\section*{Surface wave on Cu(001) along [100]: two partial waves}

I take a homogeneous, linearly elastic half-space $x_2>0$ with a traction-free surface $x_2=0$. The coordinate axes are the symmetry axes of an orthotropic crystal, and the constants $C_{ij}$ are in Voigt notation. The wave runs along $x_1$ with wavenumber $k>0$ and speed $v$, and its displacement lies in the $x_1x_2$ plane. With $\rho$ the density and $X=\rho v^2$, the general statement to be shown is
\begin{equation}
C_{22}C_{66}X^2(C_{11}-X)=(C_{66}-X)\left[C_{22}(C_{11}-X)-C_{12}^2\right]^2 ,
\label{sec}
\end{equation}
\begin{equation}
0<X<\min\left(C_{66},\,C_{11}-C_{12}^2/C_{22}\right).
\label{win}
\end{equation}
I assume mechanical stability, $C_{11},C_{22},C_{66}>0$ and $C_{11}C_{22}>C_{12}^2$, and also $D\equiv C_{12}+C_{66}\neq0$.

\subsection*{The two-wave model}

The smallest model has two amplitudes, one for each decaying exponential. For one exponential I write
\begin{equation}
(u_1,u_2)=(A,B)\,e^{-kqx_2}\,e^{ik(x_1-vt)},\qquad \mathrm{Re}\,q>0 .
\end{equation}
With $m=C_{11}-X$ and $n=C_{66}-X$, the equations of motion become
\begin{equation}
(m-C_{66}q^2)A+iqDB=0,\qquad (n-C_{22}q^2)B+iqDA=0 .
\end{equation}
Their determinant is quadratic in $q^2$. Its two roots obey
\begin{equation}
q_1^2q_2^2=\frac{mn}{C_{22}C_{66}},\qquad
q_1^2+q_2^2=\frac{C_{22}m+C_{66}n-D^2}{C_{22}C_{66}}\equiv S .
\end{equation}
I look for $0<X<\min(C_{11},C_{66})$ and $q_1\neq q_2$. Two decaying roots are then either both real and positive or a complex conjugate pair, so $q_1q_2=P$ with $P=\sqrt{mn/(C_{22}C_{66})}>0$.

The first equation of motion gives $B_j=i\beta_jA_j$ with $\beta_j=(m-C_{66}q_j^2)/(q_jD)$. Zero normal and shear traction at $x_2=0$ require
\begin{equation}
\sum_{j=1}^{2}(C_{12}-C_{22}q_j\beta_j)A_j=0,\qquad
\sum_{j=1}^{2}(q_j+\beta_j)A_j=0 .
\label{bc}
\end{equation}
After inserting $S$ and $P$, I find the determinant of this $2\times2$ system to be
\begin{equation}
\frac{q_1-q_2}{PD}\left\{P\left[C_{22}m-C_{12}^2\right]-Xm\right\}.
\end{equation}
The condition for a surface wave is therefore
\begin{equation}
P\left[C_{22}(C_{11}-X)-C_{12}^2\right]=X(C_{11}-X).
\label{uns}
\end{equation}
Squaring and dividing by $m$ gives (\ref{sec}). The right side of (\ref{uns}) is positive, so the bracket must be positive too. This yields the second bound in (\ref{win}) and removes the roots that squaring adds.

\subsection*{One root, and it decays}

I rewrite (\ref{uns}) as
\begin{equation}
\sqrt{mn}\,\left(C_{22}-C_{12}^2/m\right)-\sqrt{C_{22}C_{66}}\,X=0 .
\end{equation}
Inside the window (\ref{win}) both factors of the first term are positive, the first decreases with $X$, and the second does not increase. The left side thus falls strictly. It is positive at $X=0$ by stability and negative at the upper end, where the first term vanishes. There is one root.

To check decay I set $\alpha=\sqrt{C_{22}m}$ and $\gamma=\sqrt{C_{66}n}$. Then (\ref{uns}) reads
\begin{equation}
\alpha+\gamma=\frac{C_{66}^2}{\gamma}+\frac{C_{12}^2}{\alpha}.
\label{ag}
\end{equation}
Multiplying by $\alpha+\gamma$ gives
\begin{equation}
(\alpha+\gamma)^2=(C_{66}+|C_{12}|)^2+\frac{(C_{66}\alpha-|C_{12}|\gamma)^2}{\alpha\gamma}.
\end{equation}
In the window $\alpha>|C_{12}|$ and $\gamma<C_{66}$, so the last term is positive and $(\alpha+\gamma)^2>D^2$. Since
\begin{equation}
S+2P=\frac{(\alpha+\gamma)^2-D^2}{C_{22}C_{66}}>0 ,
\end{equation}
the case of two negative $q^2$, for which $S+2P\le0$, is excluded. The root belongs to a wave that decays into the crystal.

When $|\alpha-\gamma|<|D|<\alpha+\gamma$, the decay constants are the complex pair $q=a\pm ib$ with
\begin{equation}
a=\frac{\sqrt{(\alpha+\gamma)^2-D^2}}{2\sqrt{C_{22}C_{66}}},\qquad
b=\frac{\sqrt{D^2-(\alpha-\gamma)^2}}{2\sqrt{C_{22}C_{66}}} .
\label{ab}
\end{equation}

\subsection*{Copper in closed form}

For Cu(001) along [100], $x_1\parallel[100]$ and $x_2\parallel[001]$, so $C_{22}=C_{11}$ and $C_{66}=C_{44}$. I use the room-temperature values listed by Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. With
\begin{equation}
\xi=\frac{X}{C_{11}},\qquad \kappa=\frac{C_{44}}{C_{11}},\qquad \delta=1-\frac{C_{12}^2}{C_{11}^2},
\end{equation}
equation (\ref{sec}) becomes the cubic
\begin{equation}
(1-\kappa)\xi^3-2\delta\xi^2+\delta(\delta+2\kappa)\xi-\kappa\delta^2=0 .
\label{cub}
\end{equation}
I shift by $h=2\delta/[3(1-\kappa)]$. Then $\xi=h+t$ obeys $t^3+3pt+2r=0$, where
\begin{equation}
p=\frac{\delta(\delta+2\kappa)}{3(1-\kappa)}-h^2,\qquad
2r=\frac{\delta(\delta+2\kappa)h-\kappa\delta^2}{1-\kappa}-2h^3 .
\end{equation}
Here $p=$ 0.0625 is positive, so $t^3+3pt$ increases with $t$ and the cubic has one real root:
\begin{equation}
\xi=h+w-\frac{p}{w},\qquad w=\left(-r+\sqrt{r^2+p^3}\right)^{1/3}.
\end{equation}

The numbers are $\kappa=$ 0.4498, $\delta=$ 0.4814 and $\xi=$ 0.2160, hence $X=$ 36.36 GPa. This lies below $C_{44}$, which is the smaller of the two bounds in (\ref{win}). The density cancels in the ratio to the bulk shear speed along [100], $v/\sqrt{C_{44}/\rho}=\sqrt{X/C_{44}}=$ 0.693.

For the decay constants I need $\alpha=$ 149.0 GPa and $\gamma=$ 54.57 GPa. Their sum, 203.6 GPa, exceeds $D=$ 196.9 GPa, and their difference is smaller than $D$. The pair is complex, with $a=$ 0.229 and $b=$ 0.765.

The shear condition in (\ref{bc}) allows $A_1=i/(q_1+\beta_1)$ and $A_2=A_1^*$. Apart from the travelling phase factor, $u_1$ is then a cosine of $kbx_2$ plus a constant phase, under the envelope $e^{-kax_2}$. With wavelength $\lambda=2\pi/k$:

\begin{itemize}
\item the envelope falls by a factor $e$ over $\lambda/(2\pi a)=$ 0.694 $\lambda$;
\item $u_1$ changes sign every $\lambda/(2b)=$ 0.653 $\lambda$;
\item between successive sign changes the envelope drops to 0.390 of its value.
\end{itemize}

The same amplitudes give the motion at the surface,
\begin{equation}
\frac{u_2(0)}{u_1(0)}=-iH,\qquad H=\frac{2a\,m}{m-C_{12}P},
\end{equation}
with $H=$ 1.11. Because $x_2$ points into the crystal and $H>0$, a surface point at its outermost position moves against the propagation direction.

The shear condition and the complex pair $q=a\pm ib$ make $u_1$ a phase-shifted cosine under a decaying envelope. The plot shows this profile against depth for Cu(001) along [100], with the elastic constants above, the travelling phase factor removed and $u_1$ scaled to its surface value. The first sign change lies close to the surface, and the later ones follow at intervals of 0.653 $\lambda$ while the envelope shrinks.

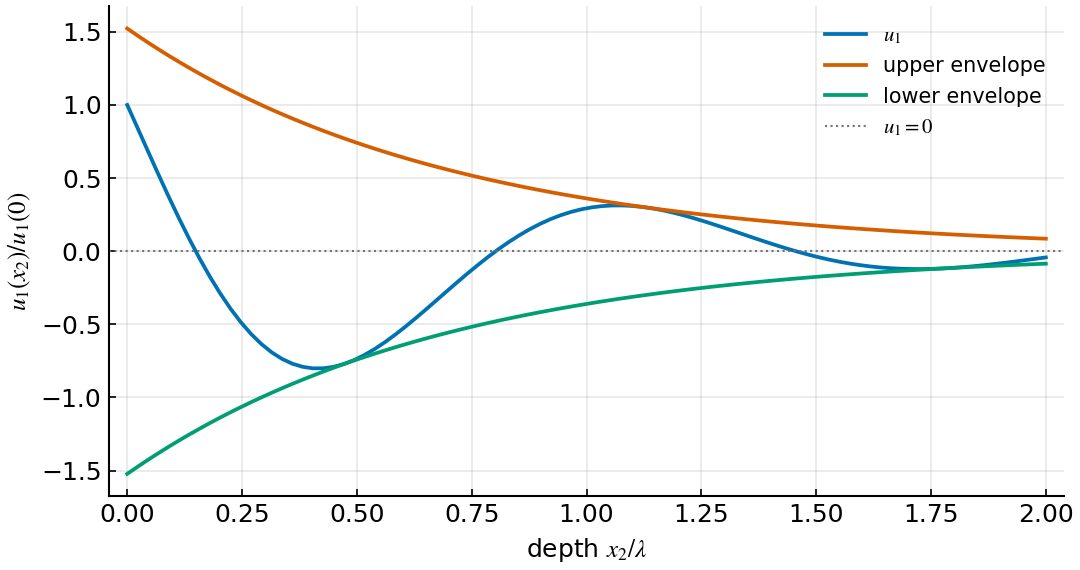

\subsection*{Comparison with the general statement}

Divided by $C_{11}^5$, the left side of (\ref{sec}) is 0.0164584 at this $X$ and the right side is 0.0164584. As a separate check I solve the quadratic for $q^2$ at this $X$, take the roots with positive real part and insert them in (\ref{bc}). The determinant vanishes to numerical precision, so the two-wave solution and the explicit equation agree.

For isotropy $C_{12}=C_{11}-2C_{44}$, hence $\delta=4\kappa(1-\kappa)$. With $y=X/C_{44}=\xi/\kappa$, (\ref{cub}) becomes
\begin{equation}
y^3-8y^2+(24-16\kappa)y-16(1-\kappa)=0 .
\end{equation}
Multiplied by $y$, this is $(2-y)^4=16(1-y)(1-\kappa y)$, the squared Rayleigh equation.